# Does surface diffusion widen an electron-beam deposit?

Tetraethyl orthosilicate adsorbs on a quartz mask, and a stationary beam dissociates it. Take a flat surface, constant coefficients, a steady state and a dissociating flux $f=f_0g$, with $g=e^{-s/2}$ and $s=r^2/a^2$. The adsorbate density $n$ obeys

$$0=D\nabla^2n+J\left(1-\frac nN\right)-\frac n\tau-\sigma fn .$$

Here $J$ is the flux that would stick to an empty surface, $N$ the site density, $\tau$ the residence time, $\sigma$ the dissociation cross section and $D$ the diffusion coefficient. Define

$$k=\frac JN+\frac1\tau,\quad u=\frac{\sigma f_0}{k},\quad \delta=\frac{D}{ka^2},\quad n=\frac Jk\,\nu .$$

The deposit height is proportional to $g\nu$.

## Where the assumption enters

**Predict:** what does $D=0$ do to the equation?

It makes the balance local, so $\nu_0=1/(1+ug)$. Half the central height then requires

$$\frac{g}{1+ug}=\frac{1}{2(1+u)}\quad\Rightarrow\quad g=\frac1{2+u},\quad s_0=2L,\quad L=\ln(2+u).$$

The beam itself has $s=2\ln2$ at half maximum, so the deposit-to-beam width ratio is $\sqrt{\log_2(2+u)}$.

## Restore diffusion

**Predict:** will refilling from outside widen or narrow the deposit?

For radial functions $a^2\nabla^2=4\,\partial_s(s\,\partial_s)$. Put $\nu=\nu_0+\delta\nu_1+\dots$ into the balance. The terms of order $\delta$ give

$$\nu_1=\frac{a^2\nabla^2\nu_0}{1+ug}=\frac{ug}{(1+ug)^3}\left[2-s\,\frac{1-ug}{1+ug}\right].$$

At the two points that set the width,

$$\nu_1(0)=\frac{2u}{(1+u)^3},\qquad \nu_1(s_0)=\frac{u(2+u)^2}{4(1+u)^3}\left[1-\frac L{1+u}\right].$$

**Predict:** which of these gains moves the half-height point inward?

The central gain does, because it raises the half-height level. The gain at $s_0$ moves the point outward. The unperturbed slope there is $\partial_s(g\nu_0)=-(2+u)/[8(1+u)^2]$. Linearising the half-height condition with $s=s_0+\delta s_1$ gives

$$s_1=\frac{2u}{1+u}\,B,\qquad B=\frac{u-2}{u+2}-\frac{L}{1+u}.$$

Width varies as $\sqrt s$, so its relative change is $\delta s_1/(2s_0)$:

$$\boxed{\frac{W}{W_{\rm beam}}=\sqrt{\log_2(2+u)}\left[1+\frac{\delta\,u}{2(1+u)L}\,B+O(\delta^2)\right]}$$

The first term of $B$ rises with $u$. The second, $L/(1+u)$, falls, since $\ln y>1-1/y$ for $y>1$. Hence $B$ changes sign once, at $u=$ 4.17. To first order, diffusion narrows the deposit below this value and widens it above.

The summed curve crosses zero at $u=$ 4.17, where the inward shift from the central gain and the outward shift from the gain at $s_0$ cancel. All three curves show first-order relative changes in width, divided by $\delta$, against $u$; they therefore hold for any small $\delta$.

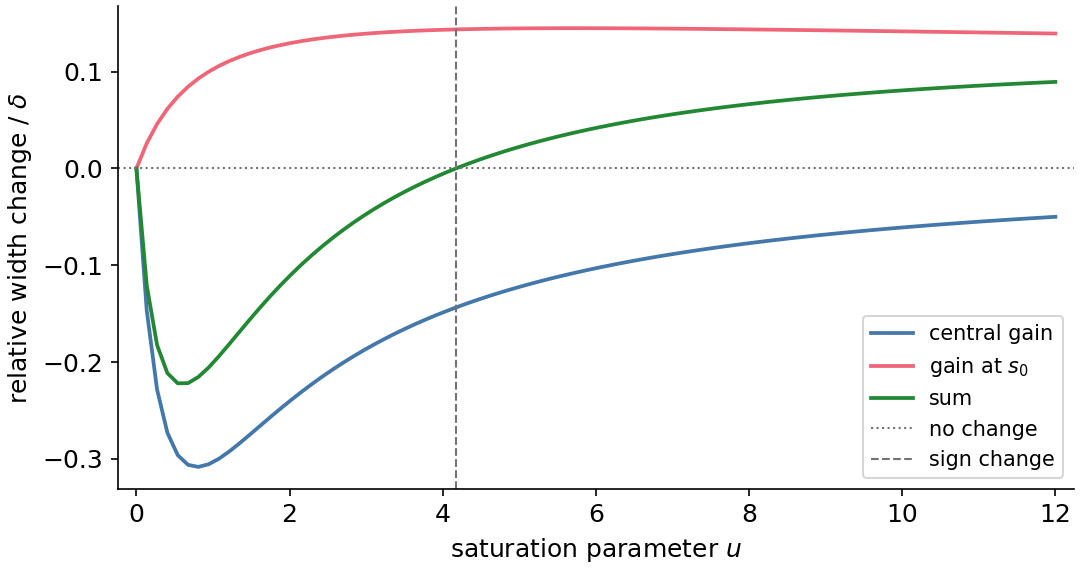

## Size on the mask

The beam has a full width at half maximum of 50 nm and a current of 10 pA. The model's assumed parameters are:

- $\sigma=$ 0.01 nm²
- $J=$ 100 nm⁻² s⁻¹
- $N=$ 2 nm⁻²
- $\tau=$ 20 ms
- $D=$ 2000 nm²/s

With $a=W_{\rm beam}/(2\sqrt{2\ln2})$ and $f_0=I/(2\pi ea^2)$, where $I$ is the current and $e$ the elementary charge, $u=$ 2.20 and $\delta=$ 0.0444.

**Predict the sign before reading on.**

Here $u$ lies below the sign change, so the deposit narrows. Without diffusion the width ratio is 1.439; the first correction reduces it by 0.425 %, to 1.433.

To check the next order, add $\delta^2\nu_2$ with $\nu_2=a^2\nabla^2\nu_1/(1+ug)$ and solve the half-height condition numerically. The narrowing becomes 0.600 %. These sizes belong to the model with its assumed parameters.